Binomial spread of retention loss

1. Conventions and premises

The elementary charge is q > 0; an electron carries −q. The cell is an n-channel transistor with a storage layer between channel and control gate. V_T(n) is the control-gate voltage at threshold when n electrons are stored. C_pp is the capacitance between the storage layer and the control gate.

Programming ends at time t = 0 with n₀ electrons stored. By time t a number m of them has escaped, and n = n₀ − m remain. The threshold loss is

  L = V_T(n₀) − V_T(n₀ − m),   (1)

counted positive when the threshold falls.

Averages ⟨…⟩ run over an ensemble of identically built cells, all read at the same time t. The variance of a quantity X is Var X = ⟨X²⟩ − ⟨X⟩². Write μ = ⟨L⟩ for the mean loss and σ = √(Var L) for its standard deviation. Binomial coefficients are binom(n, m) = n!/[m!(n − m)!], and 0⁰ = 1.

Premises:

P1. Every cell starts with the same number n₀ ≥ 1 of stored electrons. An escaped electron leaves the gate stack and does not return. No electron enters, and no other charge trapped in the stack changes.

P2. By time t each stored electron has escaped with the same probability p, where 0 ≤ p ≤ 1. The value of p is the same in all cells.

P3. The escapes are mutually independent: the fate of any group of electrons does not change the probabilities for the others.

P4. The cell has one of the two structures defined in section 2. Reading leaves the stored charge unchanged and adds no noise.

P5. Where a time law is needed, an electron that is still stored escapes at a constant rate 1/τ, whatever its age and whatever the number of other stored electrons.

Sections 2 to 6 use P1 to P4. P5 is added in section 7.

2. Threshold step per electron

Constant work-function differences are absorbed into the zero of the gate voltage V_G. They cancel in (1).

(a) Continuous floating gate. The storage layer is one conductor at potential V_F, coupled to the control gate by a constant capacitance C_pp. It screens the channel from the control gate. Source, drain and substrate are held at fixed read biases. The state of the channel is then set by V_F, and so is the charge Q_r(V_F) on the faces of the floating gate that look toward these terminals.

The stored charge is the sum of the charges on all faces:

  −qn = C_pp (V_F − V_G) + Q_r(V_F).

Threshold is reached at a fixed value V_F = V_F*, independent of n. Put V_G = V_T there and solve:

  V_T(n) = V_F* + Q_r(V_F*)/C_pp + qn/C_pp.   (2)

The first two terms do not contain n.

(b) Nanocrystal layer. The channel surface is the plane z = 0, taken as an equipotential at potential ψ. The control gate is the plane z = d₁ + d₂. A dielectric of uniform permittivity ε = ε_r ε₀ fills the gap, ε₀ being the vacuum permittivity. The dots are point sites, without polarisability of their own, in the plane z = d₁. Thus d₁ is the tunnel-oxide thickness and d₂ the control-oxide thickness. The cell has area A and periodic lateral boundary conditions. Threshold is defined by a fixed surface potential ψ* together with a fixed total semiconductor charge Q*.

Average Poisson's equation, ε∇²φ = −ρ, over the area A; here φ is the potential and ρ the charge density. The lateral derivatives integrate to zero because of the periodic boundaries. Each occupied dot contributes −q/A to the averaged sheet charge, wherever it lies in the plane. The averaged potential Φ(z) therefore obeys

  ε d²Φ/dz² = (qn/A) δ(z − d₁),

with δ the Dirac delta function.

At threshold, Gauss's law at the channel surface fixes the slope in the tunnel oxide:

  dΦ/dz = −Q*/(εA)   for 0 < z < d₁.

Integration across the delta function raises the slope by qn/(εA):

  dΦ/dz = (−Q* + qn)/(εA)   for d₁ < z < d₁ + d₂.

Integrate from the channel, where Φ = ψ*, to the gate, where Φ = V_T:

  V_T(n) = ψ* − Q*(d₁ + d₂)/(εA) + qn d₂/(εA).   (3)

Again the first two terms do not contain n. The last term equals qn/C_pp with

  C_pp = εA/d₂,   (4)

the parallel-plate capacitance between the plane of the dots and the control gate.

(c) Common form. Equations (2) and (3) both read

  V_T(n) = V_T(0) + nv,   v = q/C_pp.   (5)

Each stored electron raises the threshold by the same step v. The programmed shift, or window, is

  V_w = n₀v = qn₀/C_pp.

Insert (5) into (1). The constant V_T(0) cancels:

  L = n₀v − (n₀ − m)v = vm.   (6)

The loss depends on how many electrons have left, and not on which ones. The statistics of L follow from those of the integer m.

3. Distribution of the number lost

Label the electrons i = 1, …, n₀. In a nanocrystal cell with one electron per dot, the label is that of the dot. Define the indicator

  x_i = 1 if electron i has escaped by time t,
  x_i = 0 if it is still stored.

By P1 the number lost is

  m = x₁ + x₂ + … + x_n₀.   (7)

By P2, x_i = 1 has probability p and x_i = 0 has probability 1 − p.

Take one particular pattern, in which m named electrons have escaped and the other n₀ − m have stayed. By P3 its probability is the product of the single-electron probabilities:

  p^m (1 − p)^(n₀ − m).

This value is the same for all patterns with the same m.

Count those patterns. An ordered list of m different electrons can be drawn in n₀!/(n₀ − m)! ways. Each set of m electrons appears in m! orders. There are thus binom(n₀, m) patterns.

Different patterns exclude one another, so their probabilities add:

  P_m = binom(n₀, m) p^m (1 − p)^(n₀ − m),   m = 0, 1, …, n₀.   (8)

This is the binomial distribution. The binomial theorem gives its normalisation:

  Σ P_m = [p + (1 − p)]^n₀ = 1.

By (6), L takes the equally spaced values 0, v, 2v, …, n₀v, and the value mv has probability P_m.

4. Mean and variance from the indicators

One electron first. Its mean is

  ⟨x_i⟩ = 1·p + 0·(1 − p) = p.

Since x_i is 0 or 1, x_i² = x_i. Hence ⟨x_i²⟩ = p and

  Var x_i = p − p² = p(1 − p).

Now two different electrons, i ≠ j. The product x_i x_j is 1 if both have escaped and 0 otherwise. By P3 both escape with probability p², so

  ⟨x_i x_j⟩ = p².

Averaging is linear, so (7) gives

  ⟨m⟩ = Σ ⟨x_i⟩ = n₀p.   (9)

This step does not use independence.

The square of (7) contains n₀ terms with i = j and n₀(n₀ − 1) terms with i ≠ j:

  ⟨m²⟩ = n₀p + n₀(n₀ − 1)p².

Subtract ⟨m⟩² = n₀²p². The terms in n₀² cancel:

  Var m = n₀p − n₀p² = n₀p(1 − p).   (10)

Independence entered through the cross terms. It makes the variance of the sum equal to the sum of the n₀ single-electron variances.

5. The same moments from the distribution

Define the generating function G(s) = Σ P_m s^m. Insert (8) and use the binomial theorem:

  G(s) = Σ binom(n₀, m) (ps)^m (1 − p)^(n₀ − m) = (1 − p + ps)^n₀.

The sum is finite and may be differentiated term by term. Each derivative brings down the current power of s. At s = 1:

  ⟨m⟩ = G′(1) = n₀p,
  ⟨m(m − 1)⟩ = G″(1) = n₀(n₀ − 1)p².

Therefore

  Var m = G″(1) + G′(1) − G′(1)² = n₀(n₀ − 1)p² + n₀p − n₀²p² = n₀p(1 − p),

in agreement with (9) and (10).

6. Mean and spread of the threshold loss

By (6), L is m times the positive constant v. The mean is multiplied by v and the variance by v². With v = q/C_pp:

  μ = q n₀ p/C_pp,   (11)

  σ = (q/C_pp) √[n₀ p(1 − p)].   (12)

These hold under P1 to P4 for every n₀ ≥ 1 and every p from 0 to 1, however p depends on time. The initial threshold is the same in all cells, so σ is also the standard deviation of the threshold itself at time t.

Position of the maximum. Complete the square:

  p(1 − p) = 1/4 − (p − 1/2)².

The subtracted square is non-negative and vanishes at p = 1/2. At fixed n₀ and C_pp the standard deviation is therefore largest at p = 1/2. By (11) the mean loss there is V_w/2, half the window. The largest value is

  σ_max = q√n₀/(2C_pp) = V_w/(2√n₀).   (13)

End points. At p = 0 every cell is full, and at p = 1 every cell is empty. In both cases all cells have the same threshold, and (12) gives σ = 0. Equation (12) is unchanged when p and 1 − p are exchanged, so σ is symmetric about half loss.

Relative spread. For p > 0, divide (12) by (11):

  σ/μ = √[(1 − p)/(n₀p)].   (14)

The capacitance cancels. Since (1 − p)/p = 1/p − 1 decreases with p, the relative spread falls throughout the loss. The maximum at half loss belongs to the absolute spread σ.

Variance against mean. From (11), p = μ/V_w. Insert this into the square of (12):

  σ² = vμ(1 − μ/V_w) = vμ − μ²/n₀.   (15)

The probability p has dropped out. For μ > 0, σ²/μ is a linear function of μ with intercept v and slope −1/n₀. Pairs (μ, σ) at two different nonzero mean losses thus determine both the single-electron step and the initial electron number.

Cell size. Hold the window V_w and the dielectric stack fixed. Then n₀ = C_pp V_w/q, and (13) with (4) becomes

  σ_max = (1/2) √(qV_w/C_pp) = (1/2) √[qV_w d₂/(εA)].   (16)

A cell of one quarter the area stores one quarter as many electrons, each with four times the step. Its mean loss at given p is the same, and its spread is twice as large.

7. Time dependence

Add P5. Let S(t) be the probability that a given electron is still stored at time t. To be stored at t + dt, it must be stored at t and not escape during dt. To first order in dt,

  S(t + dt) = S(t)(1 − dt/τ).

Hence dS/dt = −S/τ with S(0) = 1, and S = exp(−t/τ). The escape probability is p = 1 − S:

  p(t) = 1 − exp(−t/τ),   or   t = −τ ln(1 − p).   (17)

Insert this into (11) and (12):

  μ(t) = V_w [1 − exp(−t/τ)],
  σ(t) = v √{n₀ exp(−t/τ) [1 − exp(−t/τ)]}.   (18)

The mean rises monotonically toward V_w. The spread rises, peaks and returns toward zero. Its peak lies at p = 1/2, that is, at

  t_half = τ ln 2.   (19)

To leading order in t/τ, p = t/τ. The mean then starts as V_w t/τ and the spread as v√(n₀t/τ).

Rate equation. On a continuous floating gate the natural variable is the electron number rather than the occupation of separate sites. Suppose that a gate holding n electrons loses one at the total rate n/τ. The state "m lost" is entered from the state "m − 1 lost", which holds n₀ − m + 1 electrons. It is left at the rate (n₀ − m)/τ. So

  dP_m/dt = [(n₀ − m + 1) P_(m−1) − (n₀ − m) P_m]/τ,   (20)

with P_(−1) = 0. At t = 0, P₀ = 1 and all other P_m vanish.

To show that (8) with (17) solves this, define

  b_m = m binom(n₀, m) p^(m − 1) (1 − p)^(n₀ − m)   for 1 ≤ m ≤ n₀,

and set b₀ = b_(n₀+1) = 0. The factorials give the identity

  (n₀ − m) binom(n₀, m) = (m + 1) binom(n₀, m + 1).

Differentiate (8) by the product rule. The factor p^m yields b_m. By the identity, the factor (1 − p)^(n₀ − m) yields −b_(m+1). Thus

  dP_m/dp = b_m − b_(m+1).   (21)

The same identity gives

  (1 − p) b_m = (n₀ − m + 1) P_(m−1),
  (1 − p) b_(m+1) = (n₀ − m) P_m.

From (17), dp/dt = (1 − p)/τ. Multiplying (21) by this factor reproduces (20). The initial condition is met because p(0) = 0.

A finite linear system with constant coefficients has a unique solution for given initial values. A floating gate whose total escape rate is n/τ therefore has the distribution (8), and with it the mean (11) and the spread (12).

8. Fraction of cells beyond a margin

Let a cell count as failed when its loss exceeds a margin V_m, with 0 ≤ V_m < V_w. By (6) this means m > V_m/v. The smallest failing number of lost electrons is

  k = floor(V_m/v) + 1,   (22)

where floor(y) is the largest integer not above y. The failed fraction is the tail of (8):

  F(p) = Σ (m = k to n₀) binom(n₀, m) p^m (1 − p)^(n₀ − m).   (23)

Differentiate with (21). The sum telescopes:

  dF/dp = (b_k − b_(k+1)) + (b_(k+1) − b_(k+2)) + … + (b_n₀ − 0) = b_k.

Since k ≥ 1, F(0) = 0. Integration gives

  F(p) = k binom(n₀, k) ∫ (0 to p) u^(k − 1) (1 − u)^(n₀ − k) du.   (24)

The integrand is positive for 0 < u < 1, so F rises strictly from 0 to F(1) = 1. Each allowed failed fraction F* between 0 and 1 thus fixes one root p* of F(p*) = F*. By (17) this fraction is reached at

  t* = −τ ln(1 − p*).   (25)

The mean loss reaches the margin when p = V_m/V_w, at the time

  t_mean = −τ ln(1 − V_m/V_w).   (26)

9. Numerical illustration: a nanocrystal cell

Take structure (b) with n₀ = 50 electrons, each on its own dot, and premises P1 to P5. The following parameters are assumed, and all results below are those of this model cell:

  square channel of side 50 nm;
  tunnel oxide d₁ = 5 nm;
  control oxide d₂ = 10 nm;
  relative permittivity ε_r = 4;
  escape time constant τ = 1.0 × 10⁹ s;
  margin V_m = 0.3 V;
  allowed failed fraction F* = 1 × 10⁻⁶.

Electrostatics. The area is A = 2500 nm², so the dot density is 2.0 × 10¹² cm⁻². Equations (4) and (5) give

  C_pp = 8.85 × 10⁻¹⁸ F,
  v = 18.1 mV,
  V_w = 905 mV.

Course of the loss. Equations (17), (11), (12) and (14) give the time, the mean, the spread and their ratio:

  p = 0.1:  t = 1.05 × 10⁸ s,  μ = 90.5 mV,  σ = 38.4 mV,  σ/μ = 0.424
  p = 0.25:  t = 2.88 × 10⁸ s,  μ = 226.2 mV,  σ = 55.4 mV,  σ/μ = 0.245
  p = 0.5:  t = 6.93 × 10⁸ s,  μ = 452.4 mV,  σ = 64.0 mV,  σ/μ = 0.141
  p = 0.75:  t = 1.39 × 10⁹ s,  μ = 678.6 mV,  σ = 55.4 mV,  σ/μ = 0.082
  p = 0.9:  t = 2.30 × 10⁹ s,  μ = 814.3 mV,  σ = 38.4 mV,  σ/μ = 0.047

The spread is equal at p and 1 − p and largest in the middle row. The ratio σ/μ falls from row to row.

The plot below shows σ from (12) against p for this cell and for cells of side 100 nm and 200 nm, which store 200 and 800 electrons with the same dielectric stack and the same window V_w = 905 mV. Each curve vanishes at p = 0 and p = 1 and is symmetric about its maximum at half loss, p = 1/2. Doubling the side halves the spread, in agreement with (16): σ_max falls from 64.0 mV to 32.0 mV and then to 16.0 mV.

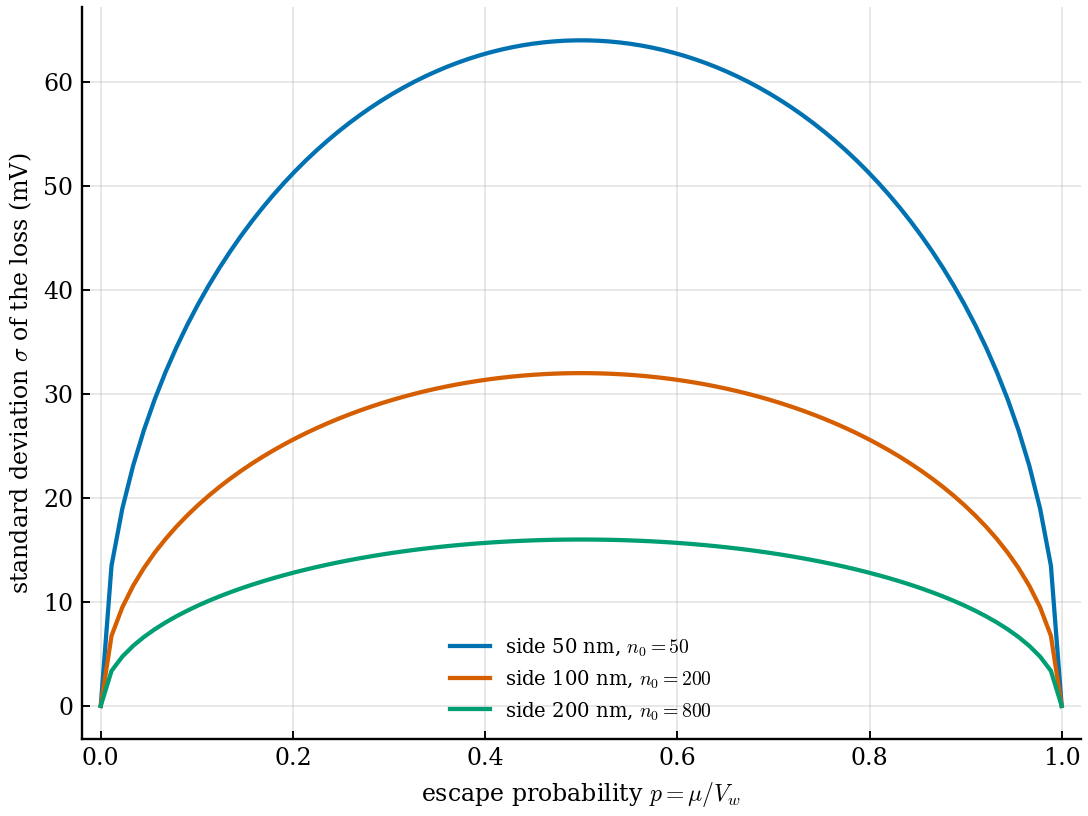

Margin. By (22) a cell fails once it has lost k = 17 electrons. By (26) the mean loss reaches the margin at t_mean = 4.03 × 10⁸ s, when the failed fraction (23) is 0.503. The allowed fraction F* is reached at p* = 0.0908, that is, at t* = 9.51 × 10⁷ s by (25). The mean loss is then 82.1 mV. The spread thus makes the retention time at this failure level shorter than t_mean by a factor of 4.23.

Half loss. The spread peaks at t_half = 6.93 × 10⁸ s. A cell has then lost on average 25 electrons, with a standard deviation of 3.54 electrons. By (8), a fraction 0.112 of the cells has lost just the mean number. A fraction 0.678 has lost between 22 and 28 electrons inclusive, and so lies within one standard deviation of the mean. In threshold terms the mean loss is 452 mV, and the standard deviation takes its largest value, σ_max = 64.0 mV, a fraction 0.0707 of the programmed window.